# The exchange hole of the uniform electron gas

**Conventions.** Hartree atomic units are used, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$, so lengths are in bohr and energies in hartree. Densities count electrons and carry no sign of charge. The gas consists of $N$ nonrelativistic electrons in a periodic box of volume $V$, neutralised by a rigid uniform background. It is unpolarised and at zero temperature, and the limit $N,V\to\infty$ is taken at fixed $n=N/V$. The length $r_s$ is defined by $4\pi r_s^3n/3=1$. Exchange quantities are those of the Slater determinant in which each plane wave with $k<k_F$ is occupied with both spins.

The spherical Bessel functions

$$j_0(y)=\frac{\sin y}{y},\qquad j_1(y)=\frac{\sin y-y\cos y}{y^2}$$

obey, by direct differentiation,

$$j_0'=-j_1,\qquad j_1'=j_0-\frac{2j_1}{y}.\tag{1}$$

## Problem 1. Where the missing electron comes from

Take a determinant of orthonormal orbitals $\varphi_{i\sigma}$, each of definite spin $\sigma$. Normalise its pair density $n_2$ to $N(N-1)$ and define the exchange hole by

$$n_2(\mathbf r,\mathbf r')=n(\mathbf r)\,[\,n(\mathbf r')+n_x(\mathbf r,\mathbf r')\,].$$

Find the sign of the hole, its integral, its greatest possible depth and its energy.

**Solution.** The Slater–Condon rule for a two-particle operator gives

$$n_2=\sum_{i\sigma}\sum_{j\sigma'}|\varphi_{i\sigma}(\mathbf r)|^2|\varphi_{j\sigma'}(\mathbf r')|^2-\sum_\sigma\sum_{ij}\varphi_{i\sigma}(\mathbf r)\varphi^*_{i\sigma}(\mathbf r')\varphi^*_{j\sigma}(\mathbf r)\varphi_{j\sigma}(\mathbf r').$$

The second sum has a single spin index because opposite spin functions are orthogonal. The first sum is $n(\mathbf r)n(\mathbf r')$. In terms of the density matrix $\gamma_\sigma(\mathbf r,\mathbf r')=\sum_i\varphi_{i\sigma}(\mathbf r)\varphi^*_{i\sigma}(\mathbf r')$, the hole is therefore

$$n_x(\mathbf r,\mathbf r')=-\frac{1}{n(\mathbf r)}\sum_\sigma|\gamma_\sigma(\mathbf r,\mathbf r')|^2\le0.\tag{2}$$

Orthonormality gives $\int|\gamma_\sigma|^2d^3r'=n_\sigma(\mathbf r)$, the density of spin $\sigma$. Summing over spins yields the sum rule

$$\int n_x(\mathbf r,\mathbf r')\,d^3r'=-1.\tag{3}$$

The Cauchy–Schwarz inequality gives $|\gamma_\sigma|^2\le n_\sigma(\mathbf r)n_\sigma(\mathbf r')$, with equality at $\mathbf r'=\mathbf r$. For $n_\sigma=n/2$ it follows that $n_x\ge-n(\mathbf r')/2$, and that the on-top value is $n_x(\mathbf r,\mathbf r)=-n(\mathbf r)/2$.

The electron repulsion is half the double integral of $n_2/|\mathbf r-\mathbf r'|$. The product of densities gives the Hartree energy, and the remainder is

$$E_x=\frac12\int d^3r\,n(\mathbf r)\int d^3r'\,\frac{n_x(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}.\tag{4}$$

> *Which terms carry the $-1$.* The terms that pair an orbital with itself are equal in the two sums for $n_2$, so they cancel and may be kept in both. In the second sum, the terms with $i\ne j$ vanish on integration over $\mathbf r'$. The whole of (3) thus comes from the self-pairing terms: the missing electron is the one at $\mathbf r$, which cannot be its own partner. The terms with $i\ne j$ reshape the hole without changing its content.

## Problem 2. From the Fermi sphere to the shape of the hole

Evaluate (2) for the uniform gas as a function of the separation $u=|\mathbf r-\mathbf r'|$. Find its behaviour at small $u$ and its zeros.

**Solution.** The orbitals are $e^{i\mathbf k\cdot\mathbf r}/\sqrt V$, and in the limit of a large box $V^{-1}\sum_{\mathbf k}$ becomes $\int d^3k/(2\pi)^3$. Counting both spins gives

$$n=\frac{k_F^3}{3\pi^2},\qquad k_Fr_s=\left(\frac{9\pi}{4}\right)^{1/3}.\tag{5}$$

The average of $e^{i\mathbf k\cdot\mathbf u}$ over the directions of $\mathbf k$ is $j_0(ku)$. With $y=k_Fu$, one integration by parts gives

$$\gamma_\sigma(u)=\frac{1}{2\pi^2u}\int_0^{k_F}k\sin(ku)\,dk=\frac{\sin y-y\cos y}{2\pi^2u^3}=\frac n2\,f(y),$$

where $f(y)=3j_1(y)/y$. The two spins contribute equally to (2), so $n_x=-(2/n)(n/2)^2f^2=-(n/2)f^2$, or

$$\boxed{\,n_x(u)=-\frac{9n}{2}\left[\frac{j_1(k_Fu)}{k_Fu}\right]^2\,}\tag{6}$$

The Taylor series of the sine and cosine give $f=1-y^2/10+y^4/280-\dots$, and hence

$$n_x=-\frac n2\left(1-\frac{y^2}{5}+\frac{3y^4}{175}-\dots\right).\tag{7}$$

The on-top value is $-n/2$, as Problem 1 requires, and the hole has zero slope there. It has half its central depth at $y$ = 1.815. It vanishes at the positive roots of $\tan y=y$, the first of which is $y_1$ = 4.493.

> *Why the depth is one half.* The pair distribution function is $g=n_2/n^2=1-f^2/2$. It is the mean of $1-f^2$ for parallel spins and $1$ for antiparallel spins. At contact the electrons of the same spin are fully excluded, while the other half of the density is unaffected.

> *Why one curve serves for all densities.* By (5), $y$ equals 1.919 times $u/r_s$. The ratio $n_x/n$ is therefore a fixed function of $u/r_s$. Compression deepens the hole as $r_s^{-3}$ and narrows it as $r_s$.

## Problem 3. The sum rule, radius by radius

Find the amount $Q(Y)$ of the hole that lies within the radius $u=Y/k_F$, and show that it tends to one electron.

**Solution.** Insert (6) and use $n/k_F^3=1/3\pi^2$:

$$Q(Y)=-4\pi\int_0^{Y/k_F}u^2n_x\,du=\frac6\pi\int_0^Yj_1^2\,dy.$$

The relations (1) give

$$\frac{d}{dy}\left(j_0^2+j_1^2\right)=-2j_0j_1+2j_1\left(j_0-\frac{2j_1}{y}\right)=-\frac{4j_1^2}{y}.\tag{8}$$

By the product rule, the derivative of $y(j_0^2+j_1^2)$ is then $j_0^2-3j_1^2$. This reduces the integral of $j_1^2$ to that of $j_0^2$, which is done by parts:

$$\int_0^Y\frac{\sin^2y}{y^2}\,dy=\operatorname{Si}(2Y)-Yj_0^2(Y),\qquad\operatorname{Si}(z)=\int_0^z\frac{\sin t}{t}\,dt.$$

Collecting the terms gives

$$Q(Y)=\frac2\pi\Big\{\operatorname{Si}(2Y)-Y\left[2j_0^2(Y)+j_1^2(Y)\right]\Big\}.\tag{9}$$

As $Y\to\infty$, the sine integral tends to $\pi/2$ and the second term falls as $1/Y$. Thus $Q\to1$, and

$$\boxed{\,4\pi\int_0^\infty u^2n_x(u)\,du=-1\,}$$

> *What this adds to Problem 1.* Equation (3) was proved for finite $N$. A part of the hole spread over the box with a density of order $1/V$ would count in (3) and yet vanish from the limiting function (6). The result $Q\to1$ shows that no such part is lost.

## Problem 4. What the averaged tail means

Separate the smooth and the oscillating parts of (6) at large $u$. Find how much of the hole lies beyond a large radius.

**Solution.** Expanding $(\sin y-y\cos y)^2$ and using the double-angle formulas gives, for every $y>0$,

$$n_x=-\frac{9n}{4y^4}\left[1+\cos2y-\frac{2\sin2y}{y}+\frac{1-\cos2y}{y^2}\right].\tag{10}$$

The oscillating factors have period $\pi$ in $y$, which is $\pi/k_F$ in $u$. Define the averaged tail by averaging $u^4n_x$ over one such period and moving the window to infinity. The term $\cos2y$ averages to zero, and the last two terms in the bracket tend to zero. What remains is

$$\boxed{\,\bar n_x(u)=-\frac{9n}{4k_F^4u^4}=-\frac{C}{u^4},\qquad C=\frac{3}{4\pi^2k_F}\,}\tag{11}$$

The smooth part holds $4\pi C/U$ electrons beyond the radius $U=Y/k_F$. An integration by parts shows that the term $\cos2y$ contributes at order $Y^{-2}$, and the remaining terms are bounded by that order as well. Therefore

$$1-Q(Y)=\frac{3}{\pi Y}+O(Y^{-2}).\tag{12}$$

> *Why the average is needed.* The ratio $n_x/\bar n_x$ is $1+\cos2y+O(1/y)$, which keeps swinging between zero and values approaching two. The oscillation is as large as the smooth part, so (11) is not a pointwise asymptote.

> *Where the power law starts.* The leading term $-y\cos y$ in $\gamma_\sigma$ is the boundary term at $k=k_F$ of the integration by parts in Problem 2. The sharp edge of the occupation thus makes $\gamma_\sigma$ decay as $u^{-2}$ and the hole as $u^{-4}$. As a consequence the mean radius $-4\pi\int u^3n_x\,du$ diverges logarithmically, and the size of the hole has to be stated through a measure such as $Q$.

## Problem 5. The energy of the hole

Find the exchange energy per electron, $\varepsilon_x=E_x/N$, and the fraction $P(Y)$ of it that comes from separations below $Y/k_F$.

**Solution.** The Hartree, electron–background and background–background energies are $\tfrac12$, $-1$ and $\tfrac12$ times the same double integral of $n^2/|\mathbf r-\mathbf r'|$. They cancel, so (4) is the whole Coulomb energy of the determinant. Its inner integral does not depend on $\mathbf r$, which leaves

$$\varepsilon_x=\frac12\int_0^\infty4\pi u^2\,\frac{n_x(u)}{u}\,du=-\frac{3k_F}{\pi}\int_0^\infty\frac{j_1^2}{y}\,dy.$$

By (8) the integrand is a total derivative. With $j_0(0)=1$ and $j_1(0)=0$,

$$\int_0^Y\frac{j_1^2}{y}\,dy=\frac14P(Y),\qquad P(Y)=1-j_0^2(Y)-j_1^2(Y).\tag{13}$$

Both Bessel functions vanish at infinity, so the full integral is $1/4$ and

$$\boxed{\,\varepsilon_x=-\frac{3k_F}{4\pi}=-\frac{3}{4\pi}\left(\frac{9\pi}{4}\right)^{1/3}\frac1{r_s}\,}\tag{14}$$

In numbers, $\varepsilon_x$ = −0.4582/$r_s$ hartree. At large $Y$ the squared sine and cosine in (13) add to one, giving

$$1-P(Y)=\frac1{Y^2}+O(Y^{-3}).\tag{15}$$

The Coulomb weight $1/u$ makes the energy converge one power of $Y$ faster than the content in (12).

How far out must one go to collect the energy of the hole, and how far to collect its electron? The plot shows $P$ from (13), $Q$ from (9) and the relative depth $f^2=n_x(u)/n_x(0)$ against $Y=k_Fu$ on a logarithmic axis, where the curves are the same at every density. At the first zero, $Y$ = 4.49, the energy fraction has already reached 0.95 but the content only 0.79, and the rest of the electron is gathered slowly from the shallow tail.

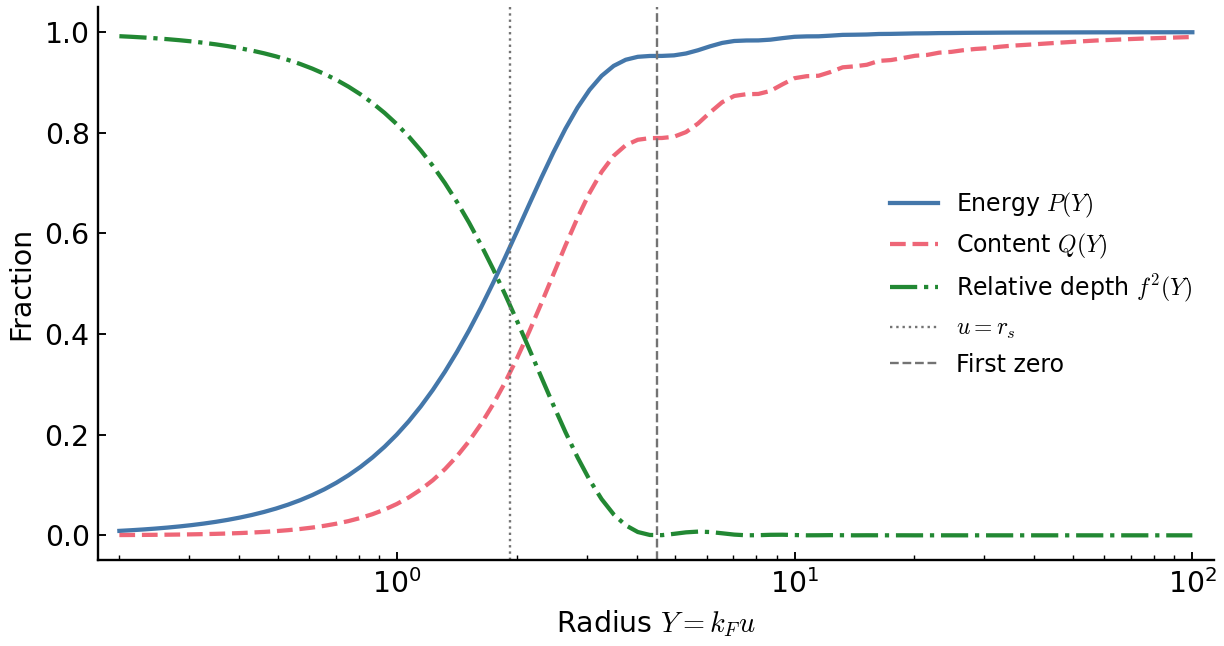

> *Three energies that differ by simple factors.* The potential energy of an electron in the field of its hole is $2\varepsilon_x=-3k_F/2\pi$. The energy per electron is half of this, because each pair is shared by two electrons. The exchange potential is the derivative
>
> $$v_x=\frac{d(n\varepsilon_x)}{dn}=\frac43\varepsilon_x=-\frac{k_F}{\pi}.$$
>
> To see why $v_x$ differs from $2\varepsilon_x$, write $n\varepsilon_x=\tfrac12n^2\int(g-1)\,u^{-1}d^3u$. Differentiating the factor $n^2$ gives $2\varepsilon_x$. The integral scales as $k_F^{-2}\propto n^{-2/3}$, so the narrowing of the hole contributes a further $-\tfrac23\varepsilon_x$.

## Problem 6. The same three results from two overlapping spheres

Define the structure factor by $S(q)=1+\int n_x(u)\,e^{-i\mathbf q\cdot\mathbf u}\,d^3u$. Calculate it, and recover the sum rule, the energy and the tail coefficient.

**Solution.** The Fourier transform of $\gamma_\sigma$ is one inside the Fermi sphere and zero outside. By the convolution theorem, the transform of $\gamma_\sigma^2$ is $\Omega(q)/(2\pi)^3$, where $\Omega(q)$ is the volume common to two Fermi spheres whose centres are $q$ apart. Since $n=2\Omega(0)/(2\pi)^3$, equation (2) gives $S-1=-\Omega(q)/\Omega(0)$. For $q\le2k_F$ the common volume consists of two equal caps:

$$\Omega(q)=2\pi\int_{q/2}^{k_F}(k_F^2-z^2)\,dz.$$

It follows that

$$S(q)=\frac{3q}{4k_F}-\frac{q^3}{16k_F^3}\quad(q\le2k_F),\tag{16}$$

and $S=1$ for larger $q$, where the spheres are disjoint. The value $S(0)=0$ is the sum rule.

The transform of $1/u$ is $4\pi/q^2$, so Parseval's theorem gives

$$\varepsilon_x=\frac1\pi\int_0^{2k_F}[S(q)-1]\,dq=\frac{k_F}{\pi}\left(-2+\frac32-\frac14\right)=-\frac{3k_F}{4\pi},$$

in agreement with (14).

For the tail, use the sum rule to write $S(q)=\int n_x\,[j_0(qu)-1]\,d^3u$, and substitute $t=qu$:

$$\frac{S(q)}{q}=4\pi\int_0^\infty\left[-u^4n_x\right]_{u=t/q}\,\frac{1-j_0(t)}{t^2}\,dt.$$

The bracket is bounded by (10), and as $q\to0$ the Riemann–Lebesgue lemma allows it to be replaced by its average $C$. Two integrations by parts turn the remaining integral into $\tfrac12\operatorname{Si}(\infty)=\pi/4$. Thus $S/q\to\pi^2C$. Comparison with the slope $3/4k_F$ in (16) gives $C=3/(4\pi^2k_F)$, as in (11).

> *What the slope measures.* A small displacement $q$ of a Fermi sphere uncovers a volume $\pi k_F^2q$, its cross-section times the displacement. This volume, divided by $4\pi k_F^3/3$, is the linear term of (16). The coefficient of the averaged tail is thereby fixed by the geometry of the Fermi surface.

## Problem 7. The place of this hole in the adiabatic connection

Multiply all Coulomb terms by a coupling constant $\lambda$ between 0 and 1. Suppose that the ground state stays uniform, is differentiable in $\lambda$, and reduces to the plane-wave determinant at $\lambda=0$. Relate $\varepsilon_x$ to the exchange-correlation energy per electron.

**Solution.** Define the hole $n_{xc}^\lambda$ from the pair density at coupling $\lambda$, as in Problem 1. The uniform Coulomb terms cancel at each $\lambda$, as in Problem 5. For the ground-state energy per electron $\varepsilon(\lambda)$, the Hellmann–Feynman theorem then gives

$$\frac{d\varepsilon}{d\lambda}=w_\lambda=\frac12\int\frac{n_{xc}^\lambda(u)}{u}\,d^3u.$$

The exchange-correlation energy per electron is defined as $\varepsilon(1)-\varepsilon(0)$, so

$$\varepsilon_{xc}=\int_0^1w_\lambda\,d\lambda.$$

At $\lambda=0$ the hole is (6), and the integrand starts at $w_0=\varepsilon_x$. The energy $\varepsilon(0)$ is the mean of $k^2/2$ over the Fermi sphere, which is $3k_F^2/10$. Using the determinant as a trial state at $\lambda=1$, the variational principle gives

$$\varepsilon(1)\le\frac{3k_F^2}{10}+\varepsilon_x,\qquad\text{that is,}\qquad\varepsilon_{xc}\le\varepsilon_x.\tag{17}$$

> *What the local density approximation inherits.* For an unpolarised density $n(\mathbf r)$, place around each point the hole (6) built from the density at that point. Equation (4) then becomes
>
> $$E_x^{\rm LDA}=-\frac34\left(\frac3\pi\right)^{1/3}\int n(\mathbf r)^{4/3}\,d^3r.$$
>
> At each point this model hole is nonpositive, integrates to $-1$ and has the on-top value $-n(\mathbf r)/2$. By Problem 1 it shares these three properties with the hole of any unpolarised determinant, however nonuniform.

## Problem 8. How much the constraints decide

Consider model holes $h(u)$ for the uniform gas with $-n/2\le h\le0$, $h(0)=-n/2$ and $\int h\,d^3u=-1$. Find the range of their energies $\varepsilon[h]=\tfrac12\int h\,u^{-1}d^3u$, and evaluate the energy of a Gaussian that meets the constraints.

**Solution.** Let $h_s$ be the step that equals $-n/2$ for $u<R$ and zero outside. The sum rule requires $R=2^{1/3}r_s$, and the energy is

$$\varepsilon[h_s]=-\frac{\pi nR^2}{2}=-\frac{3\cdot2^{2/3}}{8r_s},$$

or −0.5953/$r_s$. For any admissible $h$, the product $(h-h_s)(1/u-1/R)$ is nonnegative, because both factors are nonnegative inside $R$ and nonpositive outside. On integration the term with $1/R$ drops out, since both holes contain one electron. Hence $\varepsilon[h]\ge\varepsilon[h_s]$.

At the other extreme, a narrow central spike can supply the on-top value while the rest of the hole is spread over an arbitrarily large sphere. The energy then approaches zero from below. The constraints therefore leave the range $\varepsilon[h_s]\le\varepsilon[h]<0$, and the gas has 0.770 times the energy of the step.

For the Gaussian $h_G=-(n/2)\,e^{-u^2/a^2}$, the sum rule reads $\pi^{3/2}a^3n/2=1$. Its energy is

$$\varepsilon[h_G]=-\frac{\pi na^2}{2}=-\left(\frac n2\right)^{1/3},$$

or −0.4924/$r_s$. This exceeds (14) in magnitude by 7.5 percent.

> *What the Gaussian keeps and what it loses.* Its expansion is $-(n/2)(1-by^2+\dots)$ with $b=\pi/(6\pi^2)^{2/3}$ = 0.207, to be compared with $1/5$ in (7). Its tail coefficient is zero, so by the argument of Problem 6 its structure factor has no term linear in $q$.

## Problem 9. Sodium

Model the conduction electrons of sodium as a uniform gas with the given value $r_s$ = 3.93 bohr.

(a) Find the depth, the tail and the energy of the exchange hole.

(b) Find the radii that enclose the fraction 0.99 of its energy and of its content.

(c) Take the given $r_s$ to refer to room temperature, and find the change of $\varepsilon_x$ caused by thermal expansion on warming by 50 K.

**Solution.** (a) The density is $n$ = 2.65 × 10²² cm⁻³, and (5) gives $k_F$ = 0.488 bohr⁻¹, or 0.923 Å⁻¹. The on-top value of the hole is −1.33 × 10²² cm⁻³. Its averaged tail is $-C/u^4$ with $C$ = 0.0823 Å, and the oscillation about that tail has a period of 3.40 Å.

Equation (14) gives

$\varepsilon_x$ = −0.1166 hartree = −3.17 eV.

The potential energy of an electron in the field of its hole is −6.34 eV, and the exchange potential is $v_x$ = −4.23 eV. The kinetic energy of the determinant is 1.95 eV per electron, which is smaller than $|\varepsilon_x|$. By (17), the ground-state energy of the model is therefore negative, at most −1.23 eV per electron.

(b) Equations (9) and (13) give the following values. The columns $Y$, $Q$ and $P$ hold at any density, and the radii $Y/k_F$ belong to the sodium model.

| Radius chosen | $Y$ | Radius in Å | Content $Q$ | Energy fraction $P$ |
|---|---|---|---|---|
| Half depth | 1.81 | 1.97 | 0.2855 | 0.5311 |
| $u=r_s$ | 1.92 | 2.08 | 0.3224 | 0.5726 |
| First zero | 4.49 | 4.87 | 0.7896 | 0.9528 |
| $P$ = 0.99 | 9.72 | 10.5 | 0.9046 | 0.9900 |
| $Q$ = 0.99 | 95.0 | 103 | 0.9900 | 0.9999 |

The sphere of radius $r_s$, whose volume is the volume per electron, holds less than half of the hole but supplies more than half of the energy. The leading terms of (15) and (12) place the last two rows at $Y$ = 10 and $Y$ = 95.5. The radius needed for the content is 9.8 times that needed for the same fraction of the energy. Cutting the hole off at its first zero would remove 21 percent of its content and 4.7 percent of its energy.

(c) The compiled linear expansion coefficient of sodium at room temperature is $\alpha_L$ = 71 ppm/K (polycrystal mean, listed by Wikipedia). Assume that it is constant over the interval $\Delta T$, that the number of electrons in the gas is fixed, and that the gas stays in its ground state at the new density. Then $r_s$ and all radii in the table grow by the factor $1+s$, with $s=\alpha_L\Delta T$ = 0.00355. From (14),

$$\Delta\varepsilon_x=-\varepsilon_x\,\frac{s}{1+s}.$$

The wider and shallower hole still contains one electron, and the exchange energy of the sodium model rises by 11.2 meV per electron.